Dear Clara,

A current source that drives four switched baseband loads sees the load impedance moved up to the local oscillator frequency and reduced by a fixed factor. With $\omega_L$ the angular frequency of the local oscillator (LO), the statement is
\begin{equation}
Z_{\rm in}(\omega)\simeq R_{\rm sw}+\frac{2}{\pi^2}\,Z_B(\omega-\omega_L),
\qquad \omega\ \mbox{near}\ \omega_L .
\label{result}
\end{equation}
Below I derive it twice, first with harmonics and then by solving the circuit in time, and apply it to your receiver.

\section*{Circuit and conventions}

The source current $i(t)$ enters one node. From that node four switches, $k=0,1,2,3$, lead to four equal loads, each connected to ground and each of impedance $Z_B$. A closed switch has resistance $R_{\rm sw}$; an open one carries no current. The LO period is $T=2\pi/\omega_L$. Switch $k$ is closed for one quarter of each period, from $kT/4$ to $(k+1)T/4$, so that one switch is closed at any moment. Let $S_k(t)$ be 1 while switch $k$ is closed and 0 otherwise.

I use the time factor $e^{+j\omega t}$. A load current $e^{j\Omega t}$ produces the load voltage $Z_B(\Omega)e^{j\Omega t}$, where $\Omega$ may be negative and $Z_B(-\Omega)=Z_B^*(\Omega)$. The drive is $i(t)=I_0e^{j\omega t}$, and $Z_{\rm in}(\omega)$ is the component of the node voltage at $\omega$, divided by $I_0$.

Your LO runs at 2~GHz, and each load is a resistor $R=500~\Omega$ in parallel with a capacitor $C=20$~pF:
\begin{equation}
Z_B(\Omega)=\frac{R}{1+j\Omega RC}.
\label{load}
\end{equation}
For the switch resistance I take an assumed value of 10~$\Omega$.

\section*{First derivation: harmonics of the switches}

Expand the first switching function in a Fourier series, $S_0(t)=\sum_n c_ne^{jn\omega_Lt}$, with
\begin{equation}
c_n=\frac1T\int_0^{T/4}e^{-jn\omega_Lt}\,dt
=\frac{1-e^{-jn\pi/2}}{2\pi jn}\quad(n\neq0),\qquad c_0=\frac14 .
\end{equation}
The squared magnitude for $n\neq0$ is
\begin{equation}
|c_n|^2=\frac{2-2\cos(n\pi/2)}{4\pi^2n^2}
=\frac{\sin^2(n\pi/4)}{\pi^2n^2}.
\label{cn}
\end{equation}
Switch $k$ is delayed by $kT/4$, which multiplies its $n$th coefficient by $e^{-jnk\pi/2}$.

Load $k$ receives the current $S_ki$. Each harmonic of this current meets the load impedance at its own frequency, so the load voltage is
\begin{equation}
v_k(t)=I_0\sum_n c_n e^{-jnk\pi/2}\,
Z_B(\omega+n\omega_L)\,e^{j(\omega+n\omega_L)t}.
\end{equation}
The node sees the voltage of whichever load is connected, plus the drop across the switch. The switching functions therefore act a second time:
\begin{eqnarray}
v_{\rm in}(t)&=&R_{\rm sw}I_0e^{j\omega t}+\sum_{k=0}^{3}S_k(t)v_k(t)
\nonumber\\
&=&R_{\rm sw}I_0e^{j\omega t}
+I_0\sum_{n,m}c_nc_mZ_B(\omega+n\omega_L)\,
e^{j[\omega+(n+m)\omega_L]t}
\sum_{k=0}^{3}e^{-j(n+m)k\pi/2}.
\label{double}
\end{eqnarray}
The last sum equals 4 if $n+m$ is a multiple of 4, and vanishes otherwise. The voltage at the drive frequency itself comes from $m=-n$. Since $S_0$ is real, $c_{-n}=c_n^*$, and
\begin{equation}
Z_{\rm in}(\omega)=R_{\rm sw}+\sum_n w_n\,Z_B(\omega+n\omega_L),
\qquad w_n=4|c_n|^2 .
\label{series}
\end{equation}

For $\omega$ near $\omega_L$, the term $n=-1$ samples the load near zero frequency. Its weight follows from (\ref{cn}):
\begin{equation}
w_{-1}=4\,\frac{\sin^2(\pi/4)}{\pi^2}=\frac{2}{\pi^2}.
\end{equation}
Keeping this term and neglecting the load impedance at the other frequencies gives (\ref{result}).

The size of what was dropped can be bounded. Parseval's theorem gives $\sum_n|c_n|^2=1/4$, the mean of $S_0^2$, so the weights $w_n$ add up to 1. Write $\omega=\omega_L+\Delta$ with $|\Delta|<\omega_L$. Every dropped term samples the load at a frequency of magnitude at least $\omega_L-|\Delta|$, and the magnitude of (\ref{load}) falls as $|\Omega|$ grows. Hence
\begin{equation}
\left|Z_{\rm in}-R_{\rm sw}-\frac{2}{\pi^2}Z_B(\Delta)\right|
\le\left(1-\frac{2}{\pi^2}\right)
\frac{R}{\sqrt{1+(\omega_L-|\Delta|)^2R^2C^2}} .
\label{bound}
\end{equation}

A real drive also contains the component at $-\omega$. By (\ref{double}), the mixer returns a component to the node with a frequency shift of $4p\,\omega_L$, where $p$ is an integer. It can carry $-\omega$ to $+\omega$ when $\omega=2p\,\omega_L$, which does not happen near $\omega_L$. The complex calculation thus gives the impedance for a real current as well.

\section*{Second derivation: one slot at a time}

Now put the Fourier series aside and solve the differential equation of the parallel $RC$ load. Let $a=T/4$ be the length of a slot, and define
\begin{equation}
\lambda=\frac1{RC},\qquad s=\lambda+j\omega .
\end{equation}
While switch 0 is closed, $0<t<a$, its load obeys
\begin{equation}
C\frac{dv_0}{dt}+\frac{v_0}{R}=I_0e^{j\omega t},
\end{equation}
with the solution
\begin{equation}
v_0(t)=v_0(0)e^{-\lambda t}
+\frac{I_0}{sC}\left(e^{j\omega t}-e^{-\lambda t}\right).
\label{slot}
\end{equation}
For the rest of the period the load discharges freely, so
\begin{equation}
v_0(T)=e^{-\lambda T}\left[v_0(0)+\frac{I_0}{sC}(e^{sa}-1)\right].
\end{equation}
One period later the drive has the same form, multiplied by $e^{j\omega T}$. Once the transient has decayed, the voltage follows suit: $v_0(T)=e^{j\omega T}v_0(0)$. Solving for the voltage at the start of the slot,
\begin{equation}
v_0(0)=\frac{I_0}{sC}\,q,\qquad
q=\frac{e^{sa}-1}{e^{sT}-1}.
\label{start}
\end{equation}

The other loads repeat this history with a delay of one slot each and a phase factor $e^{j\omega a}$ per slot. The node voltage therefore satisfies $v_{\rm in}(t+a)=e^{j\omega a}v_{\rm in}(t)$. It follows that $v_{\rm in}(t)e^{-j\omega t}$ has period $a$, and its average over a single slot is the voltage component at $\omega$. With (\ref{slot}) and (\ref{start}),
\begin{eqnarray}
Z_{\rm in}-R_{\rm sw}
&=&\frac1{aI_0}\int_0^a v_0(t)e^{-j\omega t}\,dt
=\frac1{sCa}\int_0^a\left[1-(1-q)e^{-st}\right]dt
\nonumber\\
&=&\frac1{sC}\left[1-(1-q)\frac{1-e^{-sa}}{sa}\right].
\label{closed}
\end{eqnarray}
This closed form contains no approximation beyond the circuit model.

To find its behaviour near the LO, set $\omega=\omega_L+\Delta$ and $\sigma=\lambda+j\Delta$, so that $s=j\omega_L+\sigma$. Because $e^{j\omega_LT}=1$, the denominator of $q$ is $e^{\sigma T}-1$, which tends to $\sigma T$ as $\sigma T\to0$. The other factors approach
\begin{equation}
e^{sa}-1\to j-1,\qquad 1-e^{-sa}\to1+j,\qquad s^2\to-\omega_L^2 .
\end{equation}
The part of (\ref{closed}) that contains $q$ becomes
\begin{equation}
\frac{q\,(1-e^{-sa})}{s^2aC}
\to\frac{(j-1)(j+1)}{-\omega_L^2\,aT\,\sigma C}
=\frac{2}{\omega_L^2(T^2/4)\,\sigma C}
=\frac{2}{\pi^2}\,\frac1{\sigma C}.
\end{equation}
The remaining part of (\ref{closed}) stays finite. Finally,
\begin{equation}
\frac1{\sigma C}=\frac{1}{1/R+j\Delta C}=Z_B(\Delta),
\end{equation}
and (\ref{result}) is recovered. The correction to the pole term stays bounded as $\sigma\to0$ at fixed $\omega_L$ and $C$, so its size relative to that term is of order $|\sigma|/\omega_L$.

\section*{Your receiver}

At the LO frequency, (\ref{result}) gives a translated resistance $2R/\pi^2=101~\Omega$ and a total of 111~$\Omega$. The translated part falls by a factor $\sqrt2$ in magnitude at $\Delta=\pm1/(RC)$, that is, 15.9~MHz on either side of the LO. The full width between these points is 31.8~MHz.

Near $\omega_L$ the translated part can be replaced by a parallel resonator. Its admittance is
\begin{equation}
\frac{\pi^2}{2}\left(\frac1R+j\Delta C\right),
\end{equation}
while a resonator with elements $R_p$, $L_p$, $C_p$ tuned to $\omega_L$ has $1/R_p+2j\Delta C_p$ to first order in $\Delta$. Comparison yields
\begin{equation}
R_p=\frac{2R}{\pi^2},\qquad C_p=\frac{\pi^2C}{4},\qquad
L_p=\frac1{\omega_L^2C_p}.
\end{equation}
For your load, $C_p=49.3$~pF and $L_p=0.128$~nH. Below the LO the translated part is inductive, above it capacitive.

The real part of $Z_{\rm in}$ peaks at the LO, while the imaginary part passes from positive to negative close to it and has its extremes near the marked offsets $\Delta/2\pi=\pm1/(2\pi RC)$. Both curves are computed from the closed form (\ref{closed}) for your load, $R=500~\Omega$ and $C=20$~pF, with the LO held at 2~GHz and the assumed $R_{\rm sw}=10~\Omega$ included.

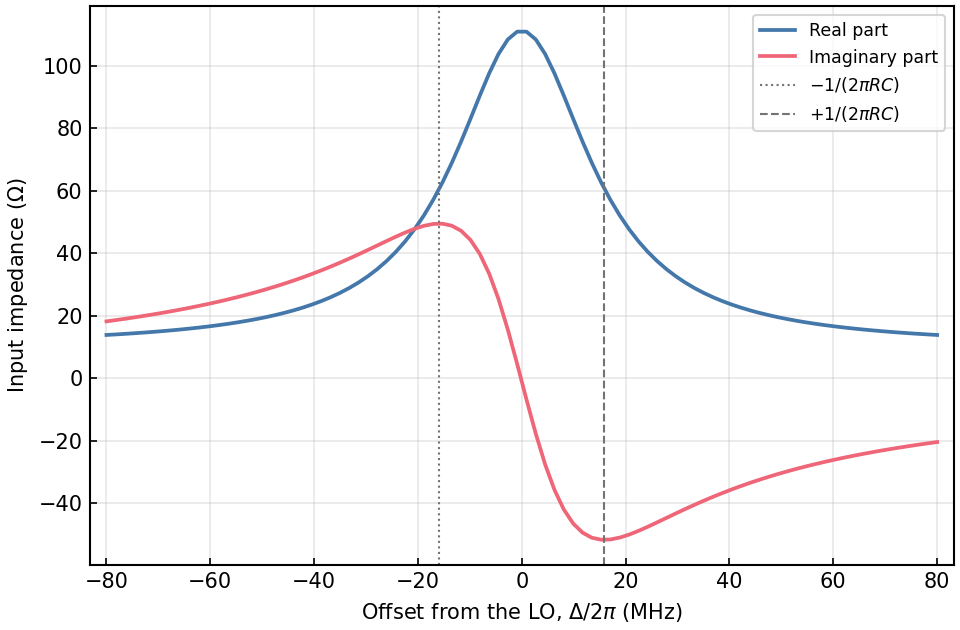

The table compares (\ref{result}) with the closed form (\ref{closed}). All impedances are in ohms and include the assumed switch resistance.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$\Delta/2\pi$ (MHz) & Re, (\ref{result}) & Im, (\ref{result}) & Re, (\ref{closed}) & Im, (\ref{closed})\\
\hline
0 & $111.32$ & 0 & $111.33$ & $-1.10$\\
10 & $82.64$ & $-45.64$ & $82.66$ & $-46.73$\\
40 & $23.85$ & $-34.80$ & $23.86$ & $-35.87$\\
\hline
\end{tabular}
\end{center}

At $\Delta=0$ the two impedances differ by 1.10~$\Omega$ in magnitude, below the bound of 3.17~$\Omega$ from (\ref{bound}).

\section*{What each route assumes}

Both routes take the circuit as described: an ideal current source at the single frequency $\omega$, equal switches and loads, slots of exactly one quarter period without overlap or gap, and a steady state. The ideal source matters because the node voltage also has components at $\omega+4p\,\omega_L$. With a source of finite impedance, these would drive currents of their own, and the input current would no longer be the single exponential used here.

\textbf{The harmonic route} assumes a linear, time-invariant load whose impedance is bounded at all the frequencies $\omega+n\omega_L$. The load need not be an $RC$ circuit. The series (\ref{series}) requires no separation of time scales. The step from it to (\ref{result}) requires the weighted sum of $Z_B$ at the off frequencies to be small compared with the impedance retained. The bound (\ref{bound}) further uses the $RC$ form of the load.

\textbf{The time-domain route} assumes a parallel $RC$ load from the start. In return it gives the closed form (\ref{closed}), with no harmonic sum to truncate. Its last step requires $|\sigma|\ll\omega_L$: both the decay rate $1/(RC)$ and the offset $|\Delta|$ must be small compared with $\omega_L$. The route extends to a load made of several parallel $RC$ sections in series. Every section carries the same current $S_ki$, the section voltages add, and so do their contributions to $Z_{\rm in}-R_{\rm sw}$.

Yours,

Martin